# Gibbs–Konovalov slope of a non-ideal solder liquidus

## 1. Premises and conventions

A binary alloy of components A and B is held at fixed pressure. A liquid L coexists with a solid solution S. The **liquidus** is the curve $T(x_L)$ of temperature against the composition of the coexisting liquid. The **solidus** is the corresponding curve $T(x_S)$ for the solid. The pair $(x_L,x_S)$ at one temperature is a **tie line**.

Conventions:

- $x$ is the mole fraction of B. Slopes are in kelvin per unit mole fraction unless stated otherwise.
- $G$, $H$ and $S$ are Gibbs energy, enthalpy and entropy per mole of atoms. $R$ is the gas constant.
- An index $L$ or $S$ names the phase, and $\varphi$ stands for either. Thus $S_S$ is the molar entropy of the solid.
- A prime is a partial derivative with respect to $x$ at fixed $T$ and pressure. The symbol $d$ marks a change along the coexistence curve.
- Each quantity is evaluated at the composition of its own phase: $G_L''$ at $(x_L,T)$, $G_S''$ at $(x_S,T)$.
- $\Delta$ means liquid minus solid.

Premises:

- **P1. Two bulk phases.** Each phase is homogeneous. The Gibbs energy of the closed system is the sum of the two bulk contributions, with no interface or elastic term and no third phase.
- **P2. Smooth state functions.** Each phase has a molar Gibbs energy $G_\varphi(x,T)$ with continuous second partial derivatives for $0<x<1$. Both compositions lie in this interval.
- **P3. Equilibrium.** The phases share temperature and pressure, and both components pass freely between them.
- **P4. Local stability.** $G_L''>0$ and $G_S''>0$ at the coexisting compositions.

A fifth premise, that a certain denominator is non-zero, is stated in Section 4. No functional form of $G_\varphi$ is assumed before Section 9.

In each phase,

$$S=-\left(\frac{\partial G}{\partial T}\right)_x,\qquad H=G+TS,\qquad \left(\frac{\partial G'}{\partial T}\right)_x=-S'. \tag{1}$$

The last relation is the equality of mixed second derivatives, which P2 guarantees.

## 2. Partial molar quantities

Let $Y$ be any of $G$, $H$, $S$. A phase with $n_A$ and $n_B$ moles of the components has $n=n_A+n_B$, $x=n_B/n$ and the total amount $nY$. Define the partial molar quantity $\bar Y_i=\partial(nY)/\partial n_i$ at fixed temperature, pressure and amount of the other component.

Since $\partial x/\partial n_A=-x/n$ and $\partial x/\partial n_B=(1-x)/n$, the product and chain rules give

$$\bar Y_A=Y-xY',\qquad \bar Y_B=Y+(1-x)Y'. \tag{2}$$

Weight these with $1-z$ and $z$, where $z$ is any number. The coefficient of $Y'$ is $-(1-z)x+z(1-x)=z-x$, so

$$(1-z)\bar Y_A+z\bar Y_B=Y+(z-x)Y'. \tag{3}$$

The right side is the tangent to $Y$ drawn at $x$ and read off at $z$. For $z=x$ it is $Y$ itself.

The chemical potentials are $\mu_i=\bar G_i$. Differentiate (2) with respect to $x$. The first derivatives of $G$ cancel:

$$\mu_A'=-xG'',\qquad \mu_B'=(1-x)G''. \tag{4}$$

Differentiate (2) with respect to $T$ and use (1). For A this gives $-S+xS'$, and for B it gives $-S-(1-x)S'$. By (2) these are $-\bar S_A$ and $-\bar S_B$. Because (2) is linear in $Y$, the relation $G=H-TS$ also carries over to each component:

$$\left(\frac{\partial\mu_i}{\partial T}\right)_x=-\bar S_i,\qquad \mu_i=\bar H_i-T\bar S_i. \tag{5}$$

## 3. Conditions of coexistence

Move $\delta n_i$ moles of component $i$ from the solid to the liquid. By P1 the total Gibbs energy changes, to first order, by $(\mu_i^L-\mu_i^S)\,\delta n_i$. At equilibrium at fixed temperature and pressure the total Gibbs energy is a minimum. By P3, $\delta n_A$ and $\delta n_B$ are independent and may have either sign. Hence

$$\Delta\mu_A=0,\qquad \Delta\mu_B=0. \tag{6}$$

From (2), $\mu_B-\mu_A=G'$, so the difference of the two conditions equates the slopes of the two Gibbs energy curves. Their sum with weights $1-x_S$ and $x_S$ is evaluated by (3) with $z=x_S$. Together:

$$G_L'=G_S',\qquad G_L+(x_S-x_L)\,G_L'=G_S. \tag{7}$$

This is the common tangent: the tangent to $G_L$ at $x_L$ touches $G_S$ at $x_S$.

Equations (6) are two conditions on the three variables $T$, $x_L$, $x_S$. The next step finds how the variables must change together to keep both satisfied.

## 4. Displacement along the coexistence curve

By (4) and (5), in either phase

$$d\mu_A=-\bar S_A\,dT-xG''\,dx,\qquad d\mu_B=-\bar S_B\,dT+(1-x)G''\,dx.$$

Both differences in (6) stay zero along the curve, so their differentials vanish:

$$-\Delta\bar S_A\,dT-x_LG_L''\,dx_L+x_SG_S''\,dx_S=0, \tag{8}$$

$$-\Delta\bar S_B\,dT+(1-x_L)G_L''\,dx_L-(1-x_S)G_S''\,dx_S=0. \tag{9}$$

Here $\Delta\bar S_i=\bar S_i^L(x_L,T)-\bar S_i^S(x_S,T)$. Define two weighted means of these differences:

$$D_L=(1-x_S)\,\Delta\bar S_A+x_S\,\Delta\bar S_B,\qquad D_S=(1-x_L)\,\Delta\bar S_A+x_L\,\Delta\bar S_B. \tag{10}$$

The index on $D$ names the curve whose slope it will enter. The weights are the mole fractions of the other phase.

**Existence of the curve.** The Jacobian determinant of $(\Delta\mu_A,\Delta\mu_B)$ with respect to $(T,x_S)$ is read from (8) and (9):

$$\begin{vmatrix}-\Delta\bar S_A & x_SG_S''\\ -\Delta\bar S_B & -(1-x_S)G_S''\end{vmatrix}=G_S''\,D_L .$$

P4 makes the first factor non-zero. The second needs a premise:

- **P5. Non-degeneracy.** $D_L\neq0$ on the tie line considered.

By P2 the chemical potentials are continuously differentiable. The implicit function theorem then gives unique, continuously differentiable functions $T(x_L)$ and $x_S(x_L)$ near that tie line. The liquidus therefore has a slope there.

## 5. The slope of the liquidus

**Step 1: eliminate $dx_S$.** Multiply (8) by $1-x_S$ and (9) by $x_S$, and add. The three coefficients are:

- of $G_S''\,dx_S$: $(1-x_S)x_S-x_S(1-x_S)=0$;
- of $G_L''\,dx_L$: $-(1-x_S)x_L+x_S(1-x_L)=x_S-x_L$;
- of $dT$: $-D_L$, by (10).

Therefore

$$D_L\,dT=(x_S-x_L)\,G_L''\,dx_L. \tag{11}$$

**Step 2: express $D_L$ through molar entropies.** Apply (3) with $Y=S$ and $z=x_S$ to each phase. For the liquid, $z$ differs from the composition of the phase by $x_S-x_L$:

$$(1-x_S)\bar S_A^L+x_S\bar S_B^L=S_L+(x_S-x_L)\,S_L'.$$

For the solid, $z$ is its own composition:

$$(1-x_S)\bar S_A^S+x_S\bar S_B^S=S_S.$$

Subtract the second line from the first:

$$D_L=S_L-S_S+(x_S-x_L)\,S_L'. \tag{12}$$

**Step 3: divide**, as P5 permits. The result is the **Gibbs–Konovalov equation** for the liquidus:

$$\boxed{\;m_L\equiv\frac{dT}{dx_L}=\frac{(x_S-x_L)\,G_L''}{S_L-S_S+(x_S-x_L)\left(\partial S_L/\partial x\right)_T}\;} \tag{13}$$

It holds for any pair of functions $G_L$, $G_S$ that satisfy P1–P5, evaluated on a tie line that satisfies (6). The curvature of the solid has dropped out. The solid enters through its composition $x_S$ and its entropy $S_S$.

**The solidus.** Multiply (8) by $1-x_L$ and (9) by $x_L$, and add. Now $dx_L$ drops out, and the coefficient of $G_S''\,dx_S$ is $(1-x_L)x_S-x_L(1-x_S)=x_S-x_L$. Equation (3) with $z=x_L$ turns $D_S$ into $S_L-S_S-(x_L-x_S)S_S'$. For $D_S\neq0$,

$$m_S\equiv\frac{dT}{dx_S}=\frac{(x_S-x_L)\,G_S''}{D_S},\qquad D_S=S_L-S_S+(x_S-x_L)\,S_S'. \tag{14}$$

**Motion of the tie line.** Multiply (8) by $\Delta\bar S_B$ and (9) by $\Delta\bar S_A$, and subtract. The terms in $dT$ cancel, leaving $D_LG_S''\,dx_S=D_SG_L''\,dx_L$, or

$$\frac{dx_S}{dx_L}=\frac{G_L''\,D_S}{G_S''\,D_L}. \tag{15}$$

No division by $x_S-x_L$ was made, so (15) also holds where the two compositions coincide.

## 6. Meaning of the denominator

**It is a heat divided by $T$.** By (5) and (6), $\Delta\bar H_i=T\,\Delta\bar S_i$ for each component at coexistence. Multiply (10) by $T$, then use (3) with $Y=H$:

$$Q_L\equiv TD_L=(1-x_S)\,\Delta\bar H_A+x_S\,\Delta\bar H_B=H_L-H_S+(x_S-x_L)\,H_L'. \tag{16}$$

Melt a small amount $\delta n$ of the solid into the coexisting liquid. This transfers $(1-x_S)\,\delta n$ moles of A and $x_S\,\delta n$ moles of B. To first order the total enthalpy rises by $Q_L\,\delta n$, and at fixed pressure this is the heat absorbed. So $Q_L$ is the differential heat of dissolving one mole of atoms of the solid in its saturated liquid.

**It is independent of the reference states.** Add the same function $a(T)+b(T)\,x$ to $G_L$ and $G_S$. By (2), $\mu_A$ shifts by $a$ and $\mu_B$ by $a+b$ in both phases. Conditions (6), the tie lines and $G''$ are unchanged.

With a dot for $d/dT$, each molar entropy shifts by $-\dot a-\dot b\,x$. The two parts of (12) change as follows:

$$S_L-S_S\;\to\;S_L-S_S+\dot b\,(x_S-x_L),$$

$$(x_S-x_L)S_L'\;\to\;(x_S-x_L)S_L'-\dot b\,(x_S-x_L).$$

The shifts cancel in the sum. For $x_S\neq x_L$, the difference $S_L-S_S$ compares samples that contain different amounts of A and B, and it depends on the entropy zeros chosen for the components. The term in $S_L'$ removes that dependence. A formula without it would give different slopes for one and the same phase diagram.

## 7. Where non-ideality enters

Let $g_i^\varphi(T)$ be the molar Gibbs energy of pure $i$ in the structure of phase $\varphi$. Define the excess Gibbs energy $G^E$ of each phase by

$$G=(1-x)g_A+xg_B+RT\,[x\ln x+(1-x)\ln(1-x)]+G^E. \tag{17}$$

This is a definition and places no restriction on $G$. The bracket has first derivative $\ln[x/(1-x)]$ and second derivative $1/[x(1-x)]$. Hence

$$G''=\frac{RT\,\Phi}{x(1-x)},\qquad \Phi=1+\frac{x(1-x)}{RT}\,(G^E)''. \tag{18}$$

$\Phi$ is the **thermodynamic factor**. It equals 1 for an ideal solution, and P4 is equivalent to $\Phi>0$ in both phases.

Apply (2) to (17). The bracket contributes $\ln(1-x)$ for A and $\ln x$ for B, so

$$\mu_A=g_A+RT\ln[\gamma_A(1-x)],\qquad \mu_B=g_B+RT\ln(\gamma_Bx), \tag{19}$$

with activity coefficients defined by $RT\ln\gamma_i=\bar G_i^E$. The algebra that gave (4), applied to $G^E$, gives $RT(\ln\gamma_B)'=(1-x)(G^E)''$. Comparison with (18) shows that

$$\Phi=1+\left(\frac{\partial\ln\gamma_B}{\partial\ln x}\right)_T .$$

Define the partition coefficient $k=x_S/x_L$, so that $x_S-x_L=-(1-k)x_L$. Insert this, (18) and $D_L=Q_L/T$ into (13):

$$m_L=-\frac{RT^2\,(1-k)\,\Phi_L}{(1-x_L)\,Q_L}. \tag{20}$$

This is (13) rewritten, with no new premise. Non-ideality enters through the factor $\Phi_L$, through the heats of mixing contained in $Q_L$, and through the position of the tie line, which fixes $k$ and $T$.

## 8. Consequences

### Sign

Let dissolution absorb heat, $Q_L>0$. By P4, $m_L$ then has the sign of $x_S-x_L$. Adding B lowers the liquidus if the liquid is richer in B than the solid ($k<1$), and raises it if $k>1$. If $D_S>0$ as well, (14) shows that the solidus slopes in the same direction.

### Congruent points

For $0<x_L<1$, the factor $G_L''/D_L$ is finite and non-zero by P2, P4 and P5. Hence $m_L=0$ is equivalent to $x_S=x_L$. This is the **Gibbs–Konovalov theorem**: the liquidus is horizontal where the coexisting phases have equal composition, and nowhere else inside the composition range.

At such a congruent point $D_L=D_S=S_L-S_S$, and by (14) the solidus is horizontal too.

To classify the point, differentiate (13) along the curve. The factor $x_S-x_L$ vanishes there, so the derivative of the product is the derivative of this factor times $G_L''/D_L$. By (15), $d(x_S-x_L)/dx_L=G_L''/G_S''-1$. Thus

$$\frac{d^2T}{dx_L^2}=\frac{G_L''\,(G_L''-G_S'')}{G_S''\,(S_L-S_S)}. \tag{21}$$

For $S_L>S_S$, the point is a minimum of the liquidus if $G_L''>G_S''$ and a maximum if $G_L''<G_S''$.

### Dilute limit

Add two premises. First, in each phase $G^E$ vanishes at $x=0$ and has continuous second derivatives up to that edge. Second, the curve approaches the melting point $T_A$ of pure A, with $x_L\to0$, $x_S\to0$ and a non-zero enthalpy of melting $\Delta h_A$.

Take the factors of (20) in turn.

- By (18), $\Phi_L\to1$, since $(G^E)''$ stays bounded.
- The ideal mixing term in (17) is proportional to $T$ and by (1) carries no enthalpy. So $\Delta\bar H_B$ stays bounded, $\Delta\bar H_A\to\Delta h_A$, and (16) gives $Q_L\to\Delta h_A$.
- By (19), $\Delta\mu_B=0$ reads $k=(\gamma_B^L/\gamma_B^S)\exp(\Delta g_B/RT)$, where $\Delta g_i=g_i^L-g_i^S$. The activity coefficients tend to finite values $\gamma_B^{L,\infty}$ and $\gamma_B^{S,\infty}$.

The limiting slope is the van 't Hoff law with a solid solution:

$$m_0=-\frac{RT_A^2\,(1-k_0)}{\Delta h_A},\qquad k_0=\frac{\gamma_B^{L,\infty}}{\gamma_B^{S,\infty}}\exp\!\left[\frac{\Delta g_B(T_A)}{RT_A}\right]. \tag{22}$$

For $k_0\neq1$ this slope is non-zero although $x_S-x_L\to0$. There is no conflict with the Gibbs–Konovalov theorem: at the edge $G_L''$ diverges as $RT/x_L$, and its product with $x_S-x_L$ stays finite.

## 9. A non-ideal solution model

Assume for each phase

$$G^E_\varphi=W_\varphi\,x(1-x),\qquad W_\varphi=\omega_\varphi-T\eta_\varphi, \tag{23}$$

with constants $\omega_\varphi$ and $\eta_\varphi$. By (1) the excess enthalpy is $\omega_\varphi x(1-x)$ and the excess entropy is $\eta_\varphi x(1-x)$.

Assume also temperature-independent enthalpies and entropies of melting for the pure components:

$$\Delta g_i=\Delta h_i\,(1-T/T_i). \tag{24}$$

Here $T_B$ and $\Delta h_B$ refer to pure B in the crystal structure of the solid solution.

Since $(G^E)'=W(1-2x)$, equation (2) gives $\bar G_A^E=Wx^2$ and $\bar G_B^E=W(1-x)^2$. Since $(G^E)''=-2W$, equation (18) gives

$$G_\varphi''=\frac{RT}{x_\varphi(1-x_\varphi)}-2W_\varphi,\qquad \Phi_\varphi=1-\frac{2W_\varphi\,x_\varphi(1-x_\varphi)}{RT}. \tag{25}$$

Insert (23) and (24) into (19). Each $\Delta\mu_i$ is linear in $T$, and by (5) its constant part is $\Delta\bar H_i$ and its coefficient of $-T$ is $\Delta\bar S_i$:

$$\begin{aligned}
\Delta\bar H_A&=\Delta h_A+\omega_Lx_L^2-\omega_Sx_S^2,\\
\Delta\bar H_B&=\Delta h_B+\omega_L(1-x_L)^2-\omega_S(1-x_S)^2,\\
\Delta\bar S_A&=\frac{\Delta h_A}{T_A}-R\ln\frac{1-x_L}{1-x_S}+\eta_Lx_L^2-\eta_Sx_S^2,\\
\Delta\bar S_B&=\frac{\Delta h_B}{T_B}-R\ln\frac{x_L}{x_S}+\eta_L(1-x_L)^2-\eta_S(1-x_S)^2.
\end{aligned} \tag{26}$$

None of the four contains $T$. Conditions (6) are $\Delta\bar H_i=T\,\Delta\bar S_i$, and eliminating $T$ between them gives

$$\Delta\bar H_A\,\Delta\bar S_B-\Delta\bar H_B\,\Delta\bar S_A=0,\qquad T=\frac{\Delta\bar H_A}{\Delta\bar S_A}. \tag{27}$$

For a given $x_L$, the first equation is solved for $x_S$, and the second then gives $T$.

At infinite dilution $RT\ln\gamma_B^\infty=W$, so (22) takes the form

$$\ln k_0=\frac{\Delta g_B+W_L-W_S}{RT}\quad\text{at }T=T_A. \tag{28}$$

## 10. Numerical illustration: a model Sn–In solder

Let A stand for Sn and B for In, with a Sn-rich solid solution as phase S. All parameters in the table are assumed round values. The results belong to this model and are not data for the real alloy.

| Part of the model | Assumed parameters |
|---|---|
| Melting of A | $T_A$ = 500 K, $\Delta h_A$ = 7000 J/mol |
| Melting of B from the structure of S | $T_B$ = 300 K, $\Delta h_B$ = 3000 J/mol |
| Mixing in the liquid | $\omega_L$ = −2000 J/mol, $\eta_L$ = 2 J/(mol K) |
| Mixing in the solid | $\omega_S$ = −500 J/mol, $\eta_S$ = 1 J/(mol K) |

Both $\omega_\varphi$ are negative and both $\eta_\varphi$ positive, so $W_\varphi<0$ at every temperature. By (25) both Gibbs energy curves are convex over the whole composition range, and P4 holds. Each curve then lies above a common tangent, so the tie line is the state of lowest Gibbs energy for any overall composition between its ends.

The slope is required at the liquid composition $x_L$ = 0.2.

**Tie line.** Solving (27) gives $x_S$ = 0.09902 and $T$ = 459.86 K. Hence $x_S-x_L$ = −0.1010 and $k$ = 0.495.

**Curvature.** At this temperature $W_L$ = −2920 J/mol. Equation (25) gives $G_L''$ = 29.74 kJ/mol and $\Phi_L$ = 1.244.

**Denominator from the entropies.** Use the freedom of Section 6 to set $g_A^S=g_B^S=0$. Then (1), (17), (23) and (24) give

$$S_L=(1-x_L)\frac{\Delta h_A}{T_A}+x_L\frac{\Delta h_B}{T_B}+s(x_L)+\eta_Lx_L(1-x_L),$$

$$S_S=s(x_S)+\eta_Sx_S(1-x_S),$$

$$S_L'=\frac{\Delta h_B}{T_B}-\frac{\Delta h_A}{T_A}-R\ln\frac{x_L}{1-x_L}+\eta_L(1-2x_L),$$

where $s(x)=-R[x\ln x+(1-x)\ln(1-x)]$. The values are:

| Quantity | Value in J/(mol K) |
|---|---|
| $S_L$ | 17.681 |
| $S_S$ | 2.774 |
| $S_L'$ | 8.726 |
| $S_L-S_S$ | 14.906 |
| $(x_S-x_L)S_L'$ | -0.881 |
| $D_L$, by (12) | 14.025 |

$D_L$ is positive, so P5 holds.

**Denominator from the enthalpies.** Equation (26) gives $\Delta\bar H_A$ = 6925 J/mol and $\Delta\bar H_B$ = 2126 J/mol. By (16), $Q_L$ = 6450 J/mol. Then $Q_L/T$ = 14.025 J/(mol K), equal to $D_L$ as Section 6 requires.

**Slope.** Equation (13) gives $m_L$ = -214.1 K per unit mole fraction. It is negative, in accordance with $k<1$ and $Q_L>0$.

**Direct check.** Solve (27) at the two neighbouring compositions $x_L$ = 0.199 and 0.201. The liquidus temperatures are 460.0781 K and 459.6499 K. Their difference quotient is -214.1 K, which reproduces the slope without use of (13).

**Solidus.** On the same tie line $G_S''$ = 44.78 kJ/mol and $D_S$ = 12.97 J/(mol K). Equation (14) gives $m_S$ = -348.6 K. By (15), $dx_S/dx_L$ = 0.614. This is positive and less than 1, so the tie line lengthens on cooling.

**Comparison with the dilute law.** Equations (28) and (22) give $k_0$ = 0.382 and $m_0$ = -183.5 K. Divide (20) by (22):

$$\frac{m_L}{m_0}=\left(\frac{T}{T_A}\right)^2\cdot\frac{1-k}{1-k_0}\cdot\frac{1}{1-x_L}\cdot\Phi_L\cdot\frac{\Delta h_A}{Q_L}.$$

In this order the five factors are 0.846, 0.817, 1.250, 1.244 and 1.085, and their product is 1.167. The first two flatten the liquidus. The last three steepen it, and they prevail.

At $x_L$ = 0.2 the liquidus of the model solder thus falls by 2.14 K per atomic percent of In, against 1.83 K per atomic percent at infinite dilution.

The comparison of $m_L$ with $m_0$ is drawn on the phase diagram of the model, whose liquidus and solidus follow from (27) with the assumed parameters of the table. The horizontal line at $T$ = 459.86 K cuts the two curves at the ends of the tie line, $x_S$ = 0.09902 and $x_L$ = 0.2, and the straight line with the slope (13) touches the liquidus at $x_L$. The dilute law $T_A+m_0x$ is the tangent at pure Sn, and the liquidus falls below it as In is added.

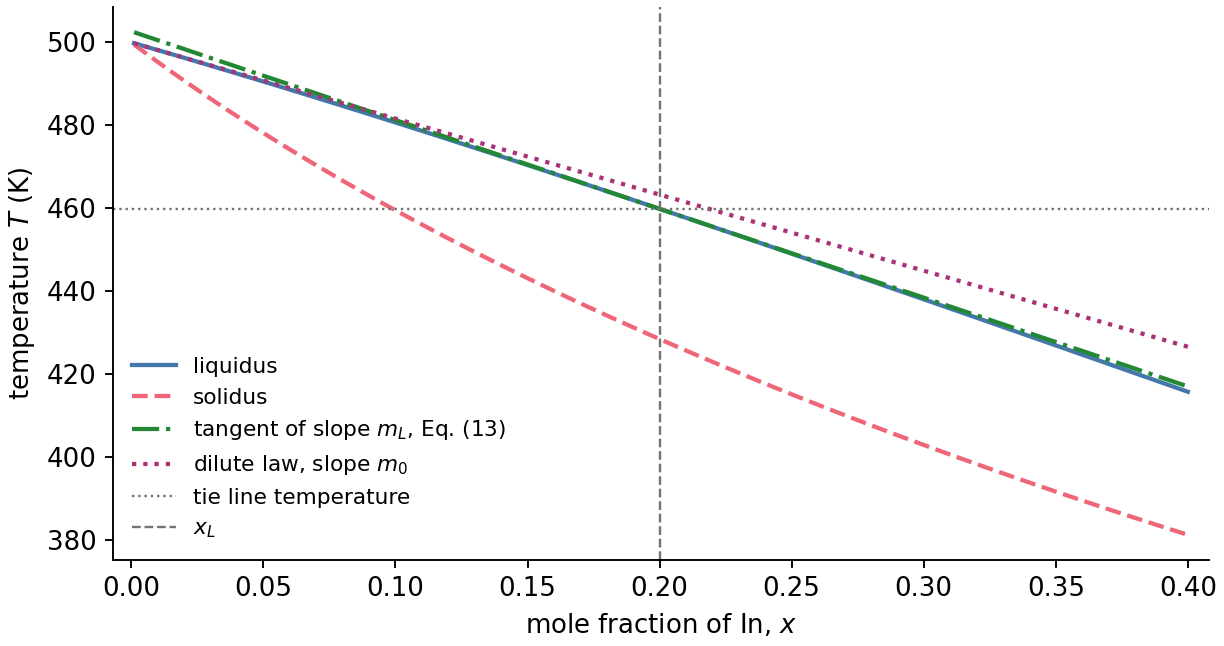

